# Reading chelation from the gel points of a zinc-tin sol

My sol is a model precursor for a zinc-tin oxide channel film. Without chelation a zinc cation has 2 condensable groups and a tin cation has 4. I want the fraction of these groups that the chelating ligand has blocked on each metal, and I have three gel points to get it from.

## Conventions and readings

I take all unblocked groups to be hydroxyls that condense in pairs,

$$\mathrm{M{-}OH + HO{-}M' \rightarrow M{-}O{-}M' + H_2O}.$$

One chelating ligand replaces one condensable group. Its other donor atom takes a coordination position that I do not count as a site. A site is therefore either free or blocked, and a blocked site never condenses.

The conversion $\alpha$ is the fraction of free sites that have reacted. With $B$ oxygen bridges, each joining two cations, and $H$ remaining hydroxyls,

$$\alpha=\frac{2B}{2B+H}=\frac{2}{2+H/B}.$$

The ratio $H/B$ is enough to fix $\alpha$, so a reading of $\alpha$ needs no absolute count of free sites.

The readings below are made for this exercise and rounded to three decimals. Here $x$ is the zinc fraction of the cations and $\alpha_c$ is the conversion at the gel point.

| Sol | $x$ | $\alpha_c$ |
|---|---:|---:|
| 0 | 0 | 0.474 |
| 1 | 0.8 | 0.812 |
| 2 | 0.5 | 0.615 |

I call the readings $a_0,a_1,a_2$ and the two nonzero zinc fractions $x_1,x_2$. The errors are independent, with standard deviation $\sigma$ = 0.005 each, rounding included.

## The forward model

My premises are equal reactivity of all free sites, no loops in finite clusters, and a sol large enough for random pairing. I follow a bond to the cation at its far end. If $n_i$ is the mole fraction of cations with $f_i$ free sites, that cation is of kind $i$ with probability $n_if_i/\sum_j n_jf_j$. It has $f_i-1$ further free sites, each reacted with probability $\alpha$. The mean number of onward bonds is

$$m=\alpha\,\frac{\sum_i n_if_i(f_i-1)}{\sum_i n_if_i}.$$

The mean number of cations reached through the first bond is $1+m+m^2+\dots=1/(1-m)$ for $m<1$. It diverges at $m=1$, which gives

$$\alpha_c=\frac{\sum_i n_if_i}{\sum_i n_if_i(f_i-1)}.$$

Now I put in the chelation. Let each zinc site be free with probability $u$ and each tin site with probability $v$, independently of the other sites. I take $u$ and $v$ to be the same in all three sols. The number of free sites on a cation is then binomial, with these averages:

- zinc: $\langle f\rangle=2u$ and $\langle f(f-1)\rangle=2u^2$;
- tin: $\langle f\rangle=4v$ and $\langle f(f-1)\rangle=12v^2$.

Weighting by composition and cancelling a factor 2, I get

$$\alpha_c(x)=\frac{xu+2(1-x)v}{xu^2+6(1-x)v^2}. \tag{1}$$

The unknowns are $u$ and $v$. The blocked fractions are $1-u$ and $1-v$.

## Inverting two readings

At $x=0$, equation (1) becomes $\alpha_c=1/(3v)$, so

$$v=\frac{1}{3a_0}. \tag{2}$$

This gives $v$ = 0.703. The reference for the conversion matters here. Had I divided the reacted sites by all tin sites, blocked ones included, the gel point would have been $\alpha_cv=1/3$ for every $v$, and sol 0 would have told me nothing about chelation.

For sol 1 I write $\rho=(1-x_1)/x_1$, multiply (1) by its denominator and insert (2):

$$a_1u^2-u+C=0,\qquad C=\frac{2\rho\,(a_1-a_0)}{3a_0^2}.$$

The roots are

$$u_\pm=\frac{1\pm\sqrt{1-4a_1C}}{2a_1}. \tag{3}$$

They come out as $u_+$ = 0.881 and $u_-$ = 0.350. Both lie between 0 and 1, so both are admissible probabilities. Two readings leave me with two candidate sols: one with lightly blocked zinc and one with heavily blocked zinc.

The reason shows in the derivative of (1),

$$\frac{\partial\alpha_c}{\partial u}=\frac{x(1-2\alpha_cu)}{xu^2+6(1-x)v^2}. \tag{4}$$

It changes sign at $2\alpha_cu=1$. Blocking a zinc site removes a place to react, but it also removes a site from a cation that can at most extend a chain. The two candidates lie on opposite sides of the turning point.

## How the errors enter $u$ and $v$

From (2), $\partial v/\partial a_0=-w$ with $w=1/(3a_0^2)$. Differentiating the quadratic at fixed $\rho$ gives

$$b_0=\frac{\partial u}{\partial a_0}=\frac{2\rho(2a_1-a_0)}{3a_0^3(2a_1u-1)},$$

$$b_1=\frac{\partial u}{\partial a_1}=-\frac{u^2+2\rho/(3a_0^2)}{2a_1u-1}.$$

By (3), $2a_1u_\pm-1=\pm\sqrt{1-4a_1C}$. These derivatives diverge where the two roots merge, so a sol near the turning point is a poor gauge of $u$.

On the upper root I find $b_0$ = 4.18 and $b_1$ = −3.52. To first order, two readings alone give standard errors $\sigma\sqrt{b_0^2+b_1^2}$ = 0.027 for $u$ and $\sigma w$ = 0.0074 for $v$.

## Letting sol 2 choose the root

Each root predicts a gel point $P$ for sol 2 through (1). The prediction inherits the errors of $a_0$ and $a_1$. With all derivatives of $\alpha_c$ taken at $x_2$, the chain rule gives

$$g_0=\frac{\partial P}{\partial a_0}=b_0\frac{\partial\alpha_c}{\partial u}-w\frac{\partial\alpha_c}{\partial v},\qquad g_1=\frac{\partial P}{\partial a_1}=b_1\frac{\partial\alpha_c}{\partial u},$$

where the derivative not yet written is

$$\frac{\partial\alpha_c}{\partial v}=\frac{2(1-x)(1-6\alpha_cv)}{xu^2+6(1-x)v^2}.$$

The difference $\delta=a_2-P$ contains three independent errors, so its standard deviation is $\sigma\sqrt{1+g_0^2+g_1^2}$.

| Root | $P$ | $\delta$ | $\delta$ in its standard deviations |
|---|---:|---:|---:|
| $u_+$ | 0.6111 | 0.0039 | 0.51 |
| $u_-$ | 0.5686 | 0.0464 | 7.8 |

The upper root misses by less than one standard deviation, the lower by more than five. I keep $u_+$ and reject the heavily blocked zinc.

Which of the two candidate sols also meets the reading of sol 2? The figure shows equation (1) against the zinc fraction for $u_+$ = 0.881 and $u_-$ = 0.350, both with $v$ = 0.703, together with the three readings. Both curves pass through the readings of sols 0 and 1, from which they were made, but at $x$ = 0.5 only the upper root comes close to the reading, while the lower root runs clearly below it.

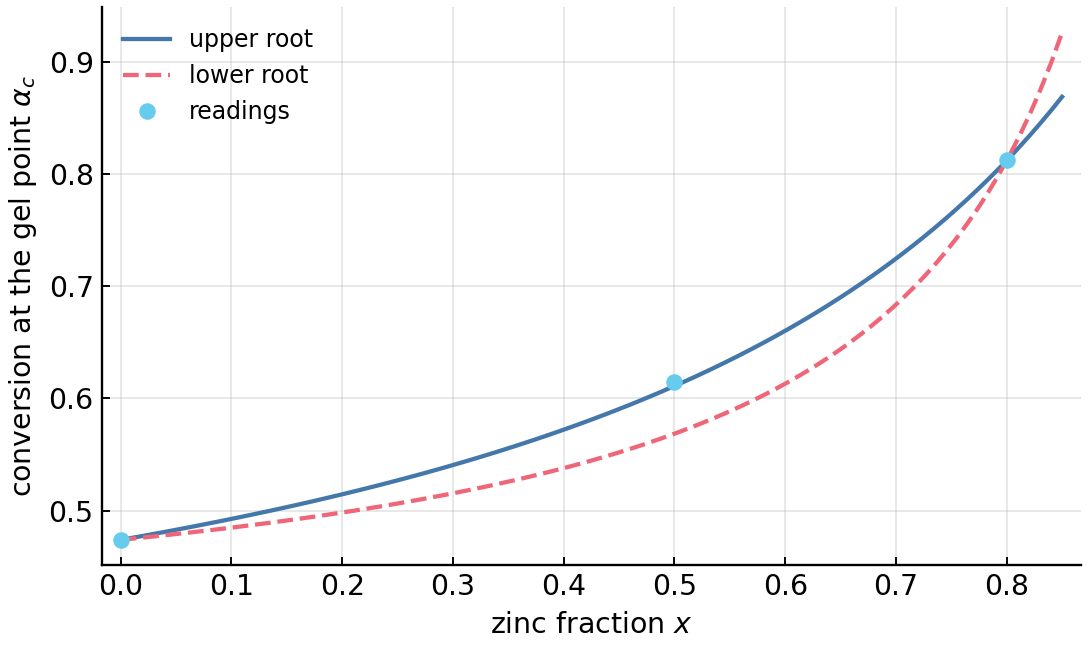

## Using all three readings

Sol 2 also carries information about the size of $u$ and $v$. I let the true gel points of sols 0 and 1 be $a_0+d_0$ and $a_1+d_1$, linearise $P$ about the readings, and minimise

$$d_0^2+d_1^2+(\delta-g_0d_0-g_1d_1)^2.$$

Setting both derivatives to zero gives

$$d_i=\frac{g_i\,\delta}{\Gamma},\qquad \Gamma=1+g_0^2+g_1^2.$$

The adjusted gel points are 0.4759 for sol 0 and 0.8121 for sol 1. Inserting them in (2) and the upper root of (3), I obtain $u$ = 0.889 and $v$ = 0.700.

As a check on the linear step, (1) with these parameters gives 0.6133 for sol 2. The linearised value $a_2-\delta/\Gamma$ is 0.6133.

The normal matrix of the minimisation is $\mathbf 1+\mathbf g\mathbf g^{T}$, with $\mathbf g=(g_0,g_1)^T$. The covariance of the adjusted gel points is $\sigma^2$ times its inverse,

$$\sigma^2\left(\mathbf 1-\frac{\mathbf g\mathbf g^{T}}{\Gamma}\right).$$

With $\mathbf b=(b_0,b_1)^T$, this carries through to

$$\sigma_u^2=\sigma^2\left[\mathbf b\cdot\mathbf b-\frac{(\mathbf b\cdot\mathbf g)^2}{\Gamma}\right],\qquad
\sigma_v^2=\sigma^2w^2\left[1-\frac{g_0^2}{\Gamma}\right],$$

$$\operatorname{cov}(u,v)=-\sigma^2w\left[b_0-\frac{g_0\,(\mathbf b\cdot\mathbf g)}{\Gamma}\right].$$

The subtracted terms in the variances are what sol 2 contributes. I evaluate the derivatives at the unadjusted readings, which is consistent to first order.

| Metal | Free fraction | Blocked fraction | Standard error | Mean free sites per cation |
|---|---:|---:|---:|---:|
| Zn | 0.889 | 0.111 | 0.023 | 1.78 |
| Sn | 0.700 | 0.300 | 0.005 | 2.80 |

The correlation coefficient of $u$ and $v$ is −0.64. It is negative: a reading $a_0$ that is too high pulls $v$ down and pushes $u$ up.

## What further chelation would do

Now I can ask whether blocking more zinc sites delays the gel, measured by $\alpha_c$. By (4) the answer changes sign where $2\alpha_cu=1$. Inserting (1) and writing $t=v/u$, I get

$$\frac{x_*}{1-x_*}=6t^2-4t=k,\qquad x_*=\frac{k}{1+k}.$$

For $t>2/3$ this composition lies between 0 and 1. Below $x_*$, blocking more zinc lowers $\alpha_c$; above it, blocking more zinc raises $\alpha_c$. In a sol with no chelation $t=1$, and the change comes at $x_*=2/3$.

The error of $x_*$ needs the covariance:

$$\sigma_t^2=t^2\left[\frac{\sigma_u^2}{u^2}+\frac{\sigma_v^2}{v^2}-\frac{2\operatorname{cov}(u,v)}{uv}\right],\qquad
\sigma_{x_*}=\frac{|12t-4|}{(1+k)^2}\,\sigma_t.$$

My fitted values give $t$ = 0.788 and $x_*$ = 0.36, with standard error 0.05. The negative covariance widens this error, because opposite shifts of $u$ and $v$ add up in their ratio.

Both mixed sols have a zinc fraction above the estimated $x_*$, so in both a little more chelation of zinc raises the gel conversion. If both metals are instead blocked further by a common factor, $u\to\lambda u$ and $v\to\lambda v$ with $0<\lambda<1$, equation (1) gives $\alpha_c\to\alpha_c/\lambda$. The gel conversion then rises at every composition, and a gel can form as long as the new value does not exceed 1.